## Stochastic heating in a self-consistent collisionless rf sheath

An electron reflected by a moving sheath edge gains energy when the edge advances on it and loses energy when the edge retreats. The net power per unit electrode area that the electrons receive, averaged over an rf period, is the stochastic heating $S$ of one sheath. It depends on the speed of the edge and on the electron density there, and both are set by the ion density profile. We therefore first find the ion density and the mean electric field that determine each other, and then calculate the energy exchanged in the reflections.

### Premises and notation

The geometry is planar and the units are SI. The coordinate $x$ runs from the plasma boundary of the ion sheath, $x=0$, to the electrode, $x=s_m$. The elementary charge is $e$, the electron and ion masses are $m$ and $M$, the electron temperature is $T_e$, and $k$ is Boltzmann's constant. The rf phase is $\theta=\omega t$, taken between $-\pi$ and $\pi$, and $\langle\cdots\rangle$ is the average over one period.

1. **Current.** The total current density in the $+x$ direction is $J=-J_1\sin\theta$. The conduction current of the particles collected by the electrode is left out of the current balance.
2. **Ions.** One species of cold, singly charged positive ions enters at $x=0$ with density $n_s$ and the Bohm speed $u_B=(kT_e/M)^{1/2}$. The ions cross the sheath without collisions or sources and respond to the time-averaged field, so their density $n_i(x)$ does not depend on time. There are no negative ions in the sheath or at its boundary.
3. **Electron front.** The electron density has a step at $x=s(t)$. For $x<s$ it equals $n_i(x)$ and the field is zero; for $x>s$ there are no electrons. The front sweeps the whole interval from $0$ to $s_m$ and back once per period.
4. **Hard wall.** The electrons make no collisions in the sheath. Each electron that reaches the front is reflected instantaneously, and elastically in the frame of the front.
5. **Incident electrons.** The electrons arriving at the front have a Maxwellian distribution of temperature $T_e$, normalised to the local density $n_i(s)$. This Maxwellian is stationary in the frame of the electrode. For comparison we also carry along the case in which it is stationary in the frame of the oscillating plasma electrons at $x=0$.

The current defines a velocity and a length,

$$u_0=\frac{J_1}{en_s},\qquad s_0=\frac{u_0}{\omega}. \tag{1}$$

At $x=0$ the electrons carry the current, so their mean velocity there is $u_0\sin\theta$ and their displacement has the amplitude $s_0$.

### Motion of the front

In the electron-free region Gauss's law reads $\partial E/\partial x=en_i/\varepsilon_0$. With $E=0$ at the front,

$$E(x,t)=\frac{e}{\varepsilon_0}\int_{s(t)}^{x}n_i(\xi)\,d\xi,\qquad x>s(t). \tag{2}$$

In planar geometry the sum of conduction and displacement current is independent of $x$. Beyond the front it is the displacement current $\varepsilon_0\,\partial E/\partial t=-en_i(s)\,ds/dt$. Equating this to $-J_1\sin\theta$ and writing $u=ds/dt$ for the velocity of the front gives

$$n_i(s)\,u=n_su_0\sin\theta. \tag{3}$$

The front thus moves toward the electrode for $0<\theta<\pi$ and away from it for $-\pi<\theta<0$. It stands at $s=0$ when $\theta=0$ and touches the electrode when $\theta=\pm\pi$. Integrating (3) in time from $\theta=0$ gives

$$\int_0^{s(t)}n_i\,d\xi=n_ss_0\,(1-\cos\theta). \tag{4}$$

We label each position $x$ by the phase $\phi$, between $0$ and $\pi$, at which the front passes it on the way to the electrode:

$$\int_0^{x}n_i\,d\xi=n_ss_0\,(1-\cos\phi). \tag{5}$$

Since $n_i>0$, this relation between $x$ and $\phi$ is one-to-one. The front itself has the label $\phi=|\theta|$. With the dilution factor $y=n_s/n_i$, differentiation of (5) gives

$$\frac{dx}{d\phi}=s_0\,y\sin\phi. \tag{6}$$

### The self-consistent ion density

The point labelled $\phi$ lies in the electron-free region while $|\theta|<\phi$. The integral in (2) is then the difference of (5) and (4). Using $en_ss_0=J_1/\omega$, we obtain

$$E=\frac{J_1}{\varepsilon_0\omega}\,(\cos\theta-\cos\phi),\qquad |\theta|<\phi,$$

and $E=0$ for the rest of the period. The mean field is

$$\langle E\rangle=\frac{J_1}{2\pi\varepsilon_0\omega}\int_{-\phi}^{\phi}(\cos\theta-\cos\phi)\,d\theta=\frac{J_1}{\pi\varepsilon_0\omega}\,(\sin\phi-\phi\cos\phi). \tag{7}$$

Let $\Phi(x)$ be the mean potential, with $\Phi(0)=0$ and $d\Phi/dx=-\langle E\rangle$. Conservation of ion flux, $n_iu_i=n_su_B$, shows that the ion speed is $u_i=y\,u_B$. Conservation of ion energy, $\tfrac12Mu_i^2+e\Phi=\tfrac12Mu_B^2$, together with $Mu_B^2=kT_e$, then gives

$$y^2=1-\frac{2e\Phi}{kT_e}. \tag{8}$$

The derivative of (8) is $y\,dy/dx=e\langle E\rangle/kT_e$. We multiply it by (6) and insert (7). A factor $y$ appears on both sides and cancels, leaving

$$\frac{dy}{d\phi}=H\,(\sin\phi-\phi\cos\phi)\sin\phi. \tag{9}$$

The constants have combined into the dimensionless parameter

$$H=\frac{eJ_1s_0}{\pi\varepsilon_0\omega\,kT_e}=\frac{J_1^2}{\pi\varepsilon_0kT_e\,\omega^2n_s}=\frac{s_0^2}{\pi\lambda_D^2}, \tag{10}$$

where $\lambda_D=(\varepsilon_0kT_e/n_se^2)^{1/2}$ is the Debye length at $x=0$.

The antiderivatives of $\sin^2\phi$ and of $\phi\sin\phi\cos\phi$ that vanish at $\phi=0$ are $\tfrac12\phi-\tfrac14\sin2\phi$ and $\tfrac18\sin2\phi-\tfrac14\phi\cos2\phi$. Subtracting the second from the first and using $y(0)=1$, we find

$$y(\phi)=1+Hg(\phi),\qquad g(\phi)=\frac{\phi}{2}+\frac{\phi}{4}\cos2\phi-\frac38\sin2\phi. \tag{11}$$

The function $\sin\phi-\phi\cos\phi$ vanishes at $\phi=0$ and has the derivative $\phi\sin\phi\ge0$, so the right side of (9) is non-negative. Hence $y\ge1$, and the ion density falls monotonically from $n_s$ to $n_s/y_m$ at the electrode, where

$$y_m=y(\pi)=1+\frac{3\pi}{4}H.$$

By (3) the velocity of the front is

$$u=u_0\,y(|\theta|)\sin\theta. \tag{12}$$

The front moves faster than the plasma electrons by the factor $y$, because it has to carry the same current through a lower density.

### Thickness, voltage and transit time

The thickness follows by integrating (6) from $0$ to $\pi$. We use $\cos2\phi\sin\phi=\tfrac12(\sin3\phi-\sin\phi)$, the integral $\int_0^\pi\phi\sin n\phi\,d\phi=\pi/n$ for odd $n$, and the orthogonality of $\sin2\phi$ and $\sin\phi$. These give $\int_0^\pi g\sin\phi\,d\phi=\pi/2+(\pi/3-\pi)/8=5\pi/12$, so that

$$s_m=s_0\left(2+\frac{5\pi}{12}H\right). \tag{13}$$

The mean voltage across the sheath, $V_{dc}=-\Phi(s_m)$, follows from (8):

$$V_{dc}=\frac{kT_e}{2e}\,(y_m^2-1)=\frac{kT_e}{e}\left(\frac{3\pi}{4}H+\frac{9\pi^2}{32}H^2\right). \tag{14}$$

The limit $H\gg1$ is therefore the high-voltage limit, $eV_{dc}\gg kT_e$. In the ion transit time the factor $y$ of (6) cancels against that of $u_i=yu_B$:

$$\tau_i=\int_0^{s_m}\frac{dx}{u_i}=\frac{s_0}{u_B}\int_0^\pi\sin\phi\,d\phi=\frac{2s_0}{u_B}. \tag{15}$$

### Energy exchange at the moving wall

Let $v$ be the $x$ component of the velocity of an incident electron. The electron reaches the front if $v>u$. Its velocity relative to the front, $v-u$, is reversed, so it leaves with the velocity $2u-v$; the transverse components are unchanged. Its energy changes by

$$\Delta W=\tfrac12m\left[(2u-v)^2-v^2\right]=-2mu\,(v-u).$$

This is a gain when $u<0$, that is, when the front advances into the plasma.

By premise 5 the incident distribution is $f(v,t)=n_i(s)\,F(v-w)$, with

$$F(v)=\frac{1}{\sqrt{2\pi}\,v_t}\exp\left(-\frac{v^2}{2v_t^2}\right),\qquad v_t=\left(\frac{kT_e}{m}\right)^{1/2}.$$

The drift velocity is $w=\beta u_0\sin\theta$. Here $\beta=0$ describes the Maxwellian at rest in the frame of the electrode, and $\beta=1$ the one that moves with the plasma electrons. In terms of the mean speed $\bar v=(8kT_e/\pi m)^{1/2}$, the Gaussian has the properties

$$\int_0^\infty F\,dv=\frac12,\quad \int_0^\infty vF\,dv=\frac{\bar v}{4},\quad \int_0^\infty v^2F\,dv=\frac{v_t^2}{2},\quad F(0)=\frac{2}{\pi\bar v}. \tag{16}$$

The number of electrons in the interval $dv$ that strike unit area of the front per unit time is $(v-u)f\,dv$. Multiplying by $\Delta W$ and integrating gives the instantaneous power per unit area,

$$P=-2mu\int_u^\infty(v-u)^2f\,dv.$$

We shift the integration variable by $w$, write $a=u-w$ for the velocity of the wall relative to the Maxwellian, and use (3) for the product $n_i(s)u$:

$$P=-2mn_su_0\sin\theta\;Q(a),\qquad Q(a)=\int_a^\infty(v-a)^2F(v)\,dv. \tag{17}$$

Integration by parts with $vF=-v_t^2\,dF/dv$ gives the closed form

$$Q(a)=\frac{v_t^2+a^2}{2}\,\operatorname{erfc}\left(\frac{a}{\sqrt2\,v_t}\right)-\frac{\bar v\,a}{4}\exp\left(-\frac{a^2}{2v_t^2}\right). \tag{18}$$

### The average over a period

To average (17) we separate $Q$ into its even and odd parts. Write the integral from $a$ to $\infty$ as the integral from $0$ to $\infty$ minus that from $0$ to $a$. The moments (16) then give

$$Q(a)=\frac{v_t^2+a^2}{2}-\frac{\bar v\,a}{2}-R(a),\qquad R(a)=\int_0^a(v-a)^2F(v)\,dv. \tag{19}$$

Because $F$ is even, $R$ is odd in $a$. By (12),

$$a=u_0\left[y(|\theta|)-\beta\right]\sin\theta$$

is odd in $\theta$. The first term of (19) is therefore even in $\theta$, and its product with $\sin\theta$ averages to zero. In particular, the term $v_t^2/2$ contributes $-kT_e\,n_i(s)u$ to $P$: this is work done against the electron pressure in one half of the period and returned in the other. The odd terms leave

$$S=\langle P\rangle=mn_su_0\left\langle\left[\bar v\,a+2R(a)\right]\sin\theta\right\rangle. \tag{20}$$

The term in $R$ can be bounded. It has the sign of $a$, and $F(v)\le F(0)$ implies $|R|\le F(0)|a|^3/3$. With (16),

$$0\le\frac{2R(a)}{\bar v\,a}\le\frac{4a^2}{3\pi\bar v^2}.$$

Since $0\le\beta\le1\le y$, the product $a\sin\theta$ is non-negative, and $|a|$ does not exceed the greatest speed $u_{\max}$ of the front. The bound thus carries over to the average:

$$S=mn_s\bar v\,u_0\,\langle a\sin\theta\rangle\,(1+\delta),\qquad 0\le\delta\le\frac{4}{3\pi}\left(\frac{u_{\max}}{\bar v}\right)^2. \tag{21}$$

The remaining average has an even integrand and can be taken over half a period. With (11) and $\langle\sin^2\theta\rangle=\tfrac12$,

$$\langle a\sin\theta\rangle=u_0\left[\frac{1-\beta}{2}+\frac{H}{\pi}\int_0^\pi g(\phi)\sin^2\phi\,d\phi\right].$$

The three terms of $g$ are integrated in turn, using $\int_0^\pi\phi\cos2n\phi\,d\phi=0$ for positive integers $n$. The first gives

$$\int_0^\pi\frac{\phi}{2}\sin^2\phi\,d\phi=\frac14\int_0^\pi\phi\,(1-\cos2\phi)\,d\phi=\frac{\pi^2}{8}.$$

In the second, $\cos2\phi\,\sin^2\phi=\tfrac12\cos2\phi-\tfrac14-\tfrac14\cos4\phi$, and the cosines drop out:

$$\int_0^\pi\frac{\phi}{4}\cos2\phi\,\sin^2\phi\,d\phi=-\frac1{16}\int_0^\pi\phi\,d\phi=-\frac{\pi^2}{32}.$$

The third vanishes, because $\sin2\phi\,\sin^2\phi$ changes sign under $\phi\to\pi-\phi$. The sum is $3\pi^2/32$, and (21) becomes

$$S=mn_s\bar v\,u_0^2\left[\frac{3\pi}{32}H+\frac{1-\beta}{2}\right](1+\delta). \tag{22}$$

### Result and range of validity

For a slow wall, $u_{\max}\ll\bar v$, the correction $\delta$ tends to zero by (21). For a high-voltage sheath, $H\gg1$, the first term in the bracket dominates. The stochastic heating per unit area of one sheath is then

$$\boxed{S=\frac{3\pi}{32}\,H\,m\,n_s\,\bar v\,u_0^2},\qquad u_0=\frac{J_1}{en_s},\qquad H=\frac{J_1^2}{\pi\varepsilon_0kT_e\,\omega^2n_s}. \tag{23}$$

For the Maxwellian at rest in the frame of the electrode, the term dropped from the bracket is a fraction $16/(3\pi H)$ of the term kept. For the Maxwellian that moves with the plasma electrons it is zero. The two cases thus have the same high-voltage limit.

The step from (22) to (23) is shown in the figure, where the slow-wall heating ($\delta=0$), in units of $mn_s\bar v\,u_0^2$, is plotted against $H$ for both Maxwellians. At $H=16/(3\pi)$, or 1.70, the Maxwellian at rest receives twice the heating (23), and the two curves draw together on the logarithmic scale as $H$ grows. For the chlorine etcher treated below, where $H$ is 6.18, the curve for $\beta=0$ still lies 27 % above (23).

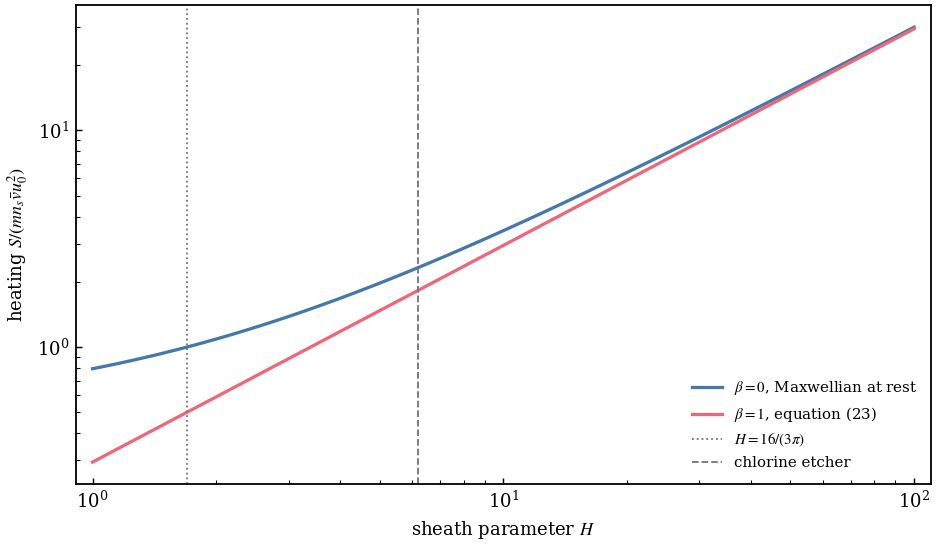

The factor $H$ comes from the fall of the ion density. For $\beta=0$ and a slow wall, (21) reads $S=m\bar v\,\langle n_i(s)u^2\rangle$. The current fixes $n_i(s)u$, and the remaining factor $u$ is enlarged by $y=1+Hg$.

Premise 5 is an input separate from the sheath equations, and the result depends on it. Equation (17) holds for any drift $w$. If the incident Maxwellian moved with the front itself, $w=u$, then $a$ would vanish, $P$ would reduce to the pressure term, and its average would be zero. The heating (23) arises from the motion of the wall relative to the incident electrons.

To express $S$ through the voltage, note that (10) gives $n_su_0^2=\pi H\varepsilon_0kT_e\,\omega^2/e^2$. Inserting this in (23) and eliminating $H^2kT_e$ with (14) gives

$$S=\frac{m\,\varepsilon_0\,\omega^2\,\bar v\,V_{dc}}{3e\left[1+8/(3\pi H)\right]}\;\longrightarrow\;\frac{m}{3e}\,\varepsilon_0\,\omega^2\,\bar v\,V_{dc}\qquad(H\gg1). \tag{24}$$

At a fixed high voltage the heating is proportional to $\omega^2T_e^{1/2}$ and independent of $n_s$.

Equation (23) rests on premises 1 to 5 and on the limits $H\gg1$ and $u_{\max}\ll\bar v$. The premises stand for the following orderings of scales:

- The ions take many periods to cross the sheath: $\omega\tau_i=2u_0/u_B\gg1$. The same inequality makes the ion current $en_su_B$ small compared with $J_1=en_su_0$.
- The front is sharp: the largest local Debye length, $\lambda_D\,y_m^{1/2}$, is small compared with $s_m$.
- The sheath is collisionless: $s_m$ is small compared with the ion and electron mean free paths.

### Numerical illustration: a chlorine etcher

Consider a chlorine etcher at a pressure $p$ of 5 mTorr, driven at 13.56 MHz with a current amplitude $J_1$ of 100 A/m². The dominant positive ion is $\mathrm{Cl_2^+}$, of mass 70.9 amu, and we treat it as the single ion species of premise 2, with no negative ions at the sheath boundary.

For the model plasma we assume that $kT_e$ is 2.5 eV and $n_s$ is 2 × 10¹⁶ m⁻³; no discharge power balance is imposed on these values. We also assume a gas temperature $T_g$ of 500 K and constant collision cross sections of 5 × 10⁻¹⁹ m² for ions and 10⁻¹⁹ m² for electrons. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Electron velocity amplitude $u_0$ | (1) | 3.12 × 10⁴ m/s |
| Displacement amplitude $s_0$ | (1) | 0.366 mm |
| Debye length $\lambda_D$ | $(\varepsilon_0kT_e/n_se^2)^{1/2}$ | 0.0831 mm |
| Sheath parameter $H$ | (10) | 6.18 |
| Dilution at the electrode $y_m$ | $1+3\pi H/4$ | 15.6 |
| Sheath thickness $s_m$ | (13) | 3.70 mm |
| Mean sheath voltage $V_{dc}$ | (14) | 302 V |
| Bohm speed $u_B$ | $(kT_e/M)^{1/2}$ | 1840 m/s |
| Mean electron speed $\bar v$ | $(8kT_e/\pi m)^{1/2}$ | 1.06 × 10⁶ m/s |
| Greatest front speed $u_{\max}$ | maximum of (12) | 2.34 × 10⁵ m/s |

We first evaluate the orderings. The transit parameter $\omega\tau_i$ is 33.8, and the sheath is 11.3 times as thick as the largest local Debye length. The gas density $p/kT_g$ is 9.66 × 10¹⁹ m⁻³. Each mean free path is the reciprocal of the product of this density and the cross section, which gives 20.7 mm for ions and 104 mm for electrons. Both exceed $s_m$. The fraction of ions that cross without a collision, $\exp(-s_m/\lambda_i)$ with $\lambda_i$ the ion mean free path, is 0.84; premise 2 replaces it by unity. The ratio $u_{\max}/\bar v$ is 0.22, so by (21) $\delta$ is at most 2.1 %.

The scale $mn_s\bar v\,u_0^2$ is 18.8 W/m², and the factor $3\pi H/32$ is 1.82. Equation (23) therefore gives a stochastic heating of **34.2 W/m² per sheath**.

For $\beta=1$, a numerical average of (17) with the full function (18) gives 34.5 W/m², which corresponds to a $\delta$ of 1.0 %. For $\beta=0$, the term $\tfrac12$ in (22) adds 27 % at this value of $H$ and raises the slow-wall result to 43.6 W/m². The numerical average is then 44.1 W/m², corresponding to a $\delta$ of 1.2 %. Both values of $\delta$ lie within the bound (21).